# How small a cavity can a limited electron dose show?

Dear colleague,

You want to find a small cavity in a porous oxide film that tolerates a limited number of electrons per area, and you must choose between bright field and annular dark field. I derive the smallest detectable size from counting statistics, then the contrast of a cavity in each mode, and from both the dose each mode needs. The numbers at the end are for a model film of zeolite type, used as an insulator between metal lines.

## Conventions and premises

The dose $D$ is the number of incident electrons per unit area, summed over the whole exposure. The feature, seen along the beam, is a square of edge $d$. The collected fraction $F$ is the probability that an electron entering the film beside the feature reaches the chosen detector. If this probability is $F_{\rm f}$ inside the feature, the contrast is

$$C=\frac{F_{\rm f}-F}{F}.$$

It is positive for a bright feature and negative for a dark one. I use these premises:

1. Incident electrons arrive independently at a constant mean rate, so their number in a fixed area is Poisson distributed.
2. Each electron reaches the detector or misses it independently of the others.
3. Blur and beam spreading do not carry counts across the edge of the square.
4. Away from the feature the film is uniform, so counting is the source of the noise.
5. The film keeps its structure up to a tolerable dose $D_{\rm c}$, which does not depend on $d$.

## From electrons to a signal-to-noise ratio

The mean number of electrons entering the square is $\lambda=Dd^2$. The probability of collecting $m$ of them beside the feature follows by summing over the number $n$ that entered:

$$P(m)=\sum_{n=m}^{\infty}\frac{e^{-\lambda}\lambda^n}{n!}\,\frac{n!}{m!\,(n-m)!}\,F^m(1-F)^{n-m}.$$

Put $j=n-m$ and take the factors without $j$ out of the sum:

$$P(m)=\frac{e^{-\lambda}(F\lambda)^m}{m!}\sum_{j=0}^{\infty}\frac{[(1-F)\lambda]^j}{j!}
=\frac{e^{-F\lambda}(F\lambda)^m}{m!}.$$

The collected number is therefore again Poisson distributed, with mean

$$\nu=F\lambda=FDd^2 .$$

For a Poisson distribution $\langle m(m-1)\rangle=\nu^2$, because the factor $m(m-1)$ cancels two factors of $m!$ and leaves a complete exponential series. The variance is then $\nu^2+\nu-\nu^2=\nu$.

Inside the feature the same argument gives the mean and variance $(1+C)\nu$. The signal is the difference of the two means, $C\nu$. To measure it, you subtract a background value averaged over $M$ separate squares of the same size. Independent variances add, so the variance of the difference is

$$(1+C)\nu+\frac{\nu}{M}=\nu\left(1+C+\frac1M\right).$$

For weak contrast, $|C|\ll1$, and a large reference area, $M\gg1$, the bracket tends to 1. The signal-to-noise ratio of the electrons at the detector becomes

$$\mathrm{SNR}_{\rm in}=\frac{|C|\nu}{\sqrt{\nu}}=|C|\,d\sqrt{FD}.$$

The detector adds noise of its own. Its detective quantum efficiency $Q$ is defined here for the signal summed over the square:

$$Q=\left(\frac{\mathrm{SNR}_{\rm out}}{\mathrm{SNR}_{\rm in}}\right)^2 .$$

I take $Q$ to be independent of $d$ and of the count rate. Hence

$$\boxed{\;\mathrm{SNR}=|C|\,d\sqrt{Q\,F\,D}\;}$$

where SNR without a subscript means the recorded ratio.

## The Rose criterion

The Rose criterion calls a feature detectable when $\mathrm{SNR}\ge k$, with a threshold $k$ chosen between 3 and 5. The threshold has a direct meaning in terms of errors. Let the recorded sum be Gaussian, as the central limit theorem gives for many independent contributions, and let the contrast be weak, so that feature and background have the same standard deviation $\sigma$. Their means then differ by $k\sigma$ at threshold.

Place the decision level midway between the means. A background square is mistaken for the feature when its fluctuation exceeds $k\sigma/2$ towards the feature. The probability is

$$p=\frac{1}{\sqrt{2\pi}}\int_{k/2}^{\infty}e^{-z^2/2}\,dz=\frac12\,\mathrm{erfc}\!\left(\frac{k}{2\sqrt2}\right).$$

By symmetry, $p$ is also the probability of missing a feature that is present. For $k=3$ it is 0.0668, and for $k=5$ it is 0.00621. If you search many squares, the expected number of false alarms is $p$ times the number of empty squares, which is a reason to choose the larger threshold.

At fixed contrast the SNR rises with dose, so the smallest feature is found by spending the full tolerable dose. Setting $\mathrm{SNR}=k$ and $D=D_{\rm c}$ gives

$$d_{\min}=\frac{k}{|C|\sqrt{Q\,F\,D_{\rm c}}}.$$

This is an explicit answer if $C$ does not depend on $d$. A slot of fixed depth along the beam is such a case: narrowing it leaves the contrast unchanged. The required dose is then

$$D=\frac{k^2}{QFC^2d^2},$$

and it scales as $d^{-2}$. A cavity that shrinks in all three directions needs a further step, because its contrast shrinks too.

## Contrast of a cavity in the two modes

Both detectors lie in the diffraction plane of a scanning microscope. The bright-field detector covers the direct disc, and the annular detector covers a ring outside it. I describe the film by the following model:

- An electron is scattered with probability $\mu\,dz$ in each path element $dz$ of the film, independently of earlier scattering. The small pores of the oxide are averaged into $\mu$.
- The bright-field detector collects all unscattered electrons and no scattered ones.
- An electron scattered at least once lands on the annular detector with probability $\eta$, whatever the number of scatterings.
- Interference between direct and scattered waves does not change the counts.

Let $U(z)$ be the unscattered fraction after a path $z$. The first premise gives $dU/dz=-\mu U$ with $U(0)=1$, so $U=e^{-\mu z}$. For a film of thickness $t$, the background fractions are

$$F_{\rm B}=e^{-\mu t},\qquad F_{\rm A}=\eta\left(1-e^{-\mu t}\right),$$

with B for bright field and A for annular dark field.

Now put an empty cube of edge $d\le t$ into the film. An electron crossing the cube passes through a length $t-d$ of matter. The bright-field contrast is

$$C_{\rm B}=\frac{e^{-\mu(t-d)}}{e^{-\mu t}}-1=e^{\mu d}-1 .$$

In the annular image the factor $\eta$ cancels:

$$C_{\rm A}=\frac{1-e^{-\mu(t-d)}}{1-e^{-\mu t}}-1
=\frac{e^{-\mu t}-e^{-\mu t+\mu d}}{1-e^{-\mu t}}
=-\frac{e^{\mu d}-1}{e^{\mu t}-1}.$$

The last step multiplies numerator and denominator by $e^{\mu t}$. The cavity is bright in bright field and dark in the annular image.

To see when these contrasts are weak, define

$$g(y)=\frac{e^y-1}{y}=\int_0^1e^{ys}\,ds .$$

For $y>0$ the integral shows that $g$ increases with $y$ and lies between 1 and $e^y$. Thus $C_{\rm B}\ll1$ when $\mu d\ll1$. Since $d\le t$,

$$|C_{\rm A}|=\frac{d}{t}\,\frac{g(\mu d)}{g(\mu t)}\le\frac dt ,$$

so the annular contrast is weak when the cavity is much smaller than the film thickness.

## The fourth-power law

For $\mu d\ll1$, $g(\mu d)$ tends to 1, and both contrasts become proportional to $d$:

$$|C|=\kappa d,\qquad \kappa_{\rm B}=\mu,\qquad \kappa_{\rm A}=\frac{\mu}{e^{\mu t}-1}.$$

Inserting this into the boxed formula gives $\mathrm{SNR}=\kappa d^2\sqrt{QFD}$. At threshold,

$$\boxed{\;D=\frac{k^2}{Q\,F\,\kappa^2\,d^4},\qquad
d_0=\left(\frac{k}{\kappa\sqrt{Q\,F\,D_{\rm c}}}\right)^{1/2}\;}$$

where $d_0$ denotes the smallest edge in this linear approximation. At fixed film thickness, $F$ and $\kappa$ do not depend on $d$. The dose therefore scales as $d^{-4}$: two powers come from the number of electrons in the square, and two from the square of the contrast. Halving the edge multiplies the dose by 16.

The two modes follow by substitution. In bright field $F_{\rm B}\kappa_{\rm B}^2=\mu^2e^{-\mu t}$, hence

$$D_{\rm B}=\frac{k^2e^{\mu t}}{Q\mu^2d^4}.$$

For the annular detector, write $1-e^{-\mu t}=e^{-\mu t}(e^{\mu t}-1)$. Then

$$F_{\rm A}\kappa_{\rm A}^2=\frac{\eta\mu^2e^{-\mu t}}{e^{\mu t}-1},\qquad
D_{\rm A}=\frac{k^2e^{\mu t}(e^{\mu t}-1)}{Q\eta\mu^2d^4}.$$

With the same $Q$ and $k$ in both modes, the ratio of doses for a given cavity is

$$\frac{D_{\rm B}}{D_{\rm A}}=\frac{\eta}{e^{\mu t}-1}.$$

The annular detector needs the smaller dose when this ratio exceeds 1, that is, when

$$t<t^*=\frac{\ln(1+\eta)}{\mu}.$$

In a thinner film few electrons are scattered, and the annular background has correspondingly little noise. In a thicker film the annular background grows while its contrast falls, and bright field needs the smaller dose. At equal dose, the fourth-power law turns the dose ratio into a ratio of sizes:

$$\frac{d_{0,\rm A}}{d_{0,\rm B}}=\left(\frac{e^{\mu t}-1}{\eta}\right)^{1/4}.$$

## Keeping the full exponential

You can check the linear approximation without a new model. With the full contrasts, the threshold condition in either mode reads

$$d^2g(\mu d)=d_0^2 ,$$

where $d_0$ is the value for that mode. The left side increases from zero, so there is one positive solution. From $g\ge1$ follows $d\le d_0$. From $g(\mu d)\le e^{\mu d}$ follows $d\ge d_0e^{-\mu d/2}$, and since $d\le d_0$,

$$d_0e^{-\mu d_0/2}\le d\le d_0 .$$

This brackets the change due to the exponential. The solution describes a cavity in the film if it does not exceed $t$.

The noise can be checked separately. If $M$ is large but $C$ is kept in the variance, the ratio at the solution is

$$\mathrm{SNR}'=\frac{k}{\sqrt{1+C}},$$

with the same $Q$ applied to the squared ratio. If instead $C$ is weak but $M$ is finite, the variance grows by $1+1/M$. You then replace $k$ by $k\sqrt{1+1/M}$, and $d_0$ grows by the factor $(1+1/M)^{1/4}$. A single background square of equal size, $M=1$, makes this factor 1.19.

## Numbers for the model film

Take a porous oxide film of zeolite type with thickness $t=$ 30 nm. The following parameters are assumed: a scattering mean free path $1/\mu=$ 100 nm, an annular acceptance $\eta=$ 0.6, a detective quantum efficiency $Q=$ 0.8 for both detectors, and a tolerable dose $D_{\rm c}=$ 10⁴ electrons per nm². The results belong to this model. I choose $k=$ 5 and a large reference area, and let each mode spend the full tolerable dose.

Here $\mu t=$ 0.300. The formulas above give:

| Quantity | Bright field | Annular dark field |
|---|---:|---:|
| Collected fraction $F$ | 0.741 | 0.156 |
| Smallest edge $d_0$, linear contrast (nm) | 2.55 | 2.23 |
| Smallest edge $d$, full contrast (nm) | 2.53 | 2.21 |
| Contrast $C$ at that edge | 0.0256 | −0.0640 |
| Mean background count $\nu$ | 4.75 × 10⁴ | 7630 |
| $\mathrm{SNR}'$ with $C$ kept in the variance | 4.94 | 5.17 |

The annular detector finds the smaller cavity although it collects fewer electrons, because its contrast is larger in magnitude. For a cavity of given size in the linear approximation, bright field needs 1.71 times the annular dose. The fourth root in the size law reduces this to a ratio $d_{0,\rm A}/d_{0,\rm B}=$ 0.874.

If you accept $k=3$, the linear edges fall to 1.97 nm in bright field and 1.73 nm in annular dark field, since $d_0$ scales as $\sqrt{k}$. The choice of detector changes at $t^*=$ 47.0 nm. Your film is thinner than this in the model, so annular dark field is the mode to use for this cavity.

The plot below shows the smallest edge $d_0$ in the linear approximation against film thickness for both modes, with $k=$ 5, $1/\mu=$ 100 nm, $\eta=$ 0.6, $Q=$ 0.8 and $D_{\rm c}=$ 10⁴ electrons per nm² held fixed. Both edges grow with thickness, but the annular one grows faster, and the curves cross at $t^*$.

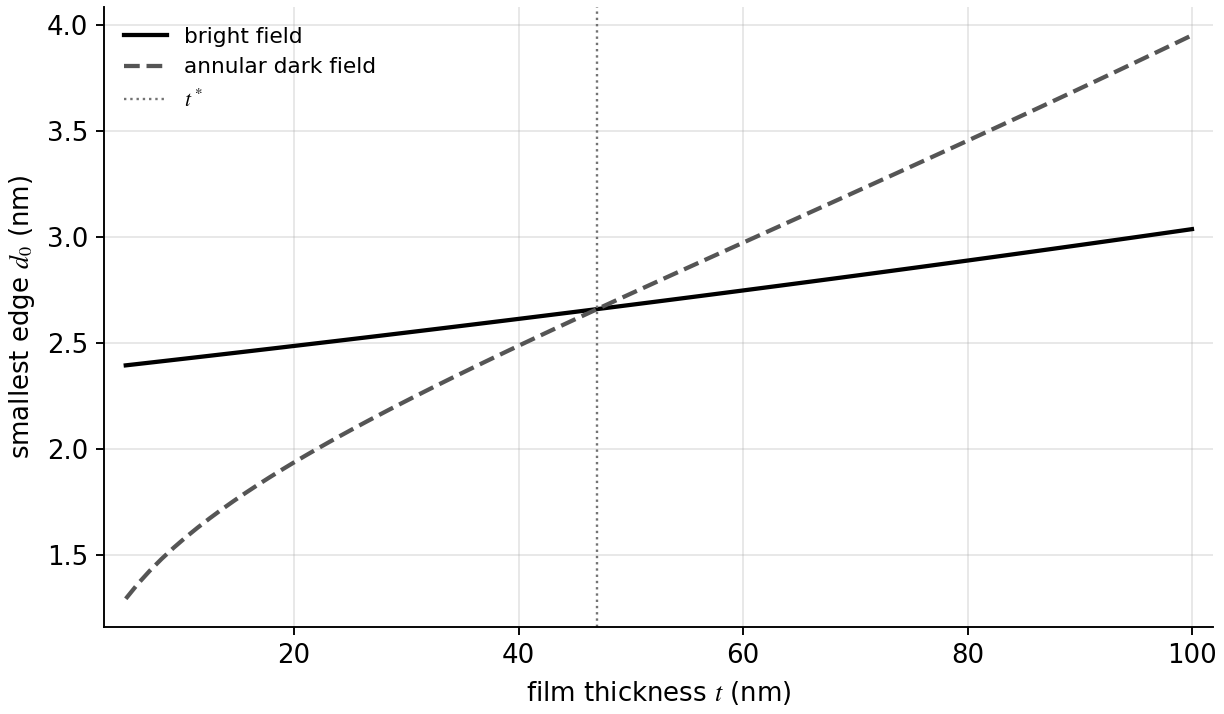

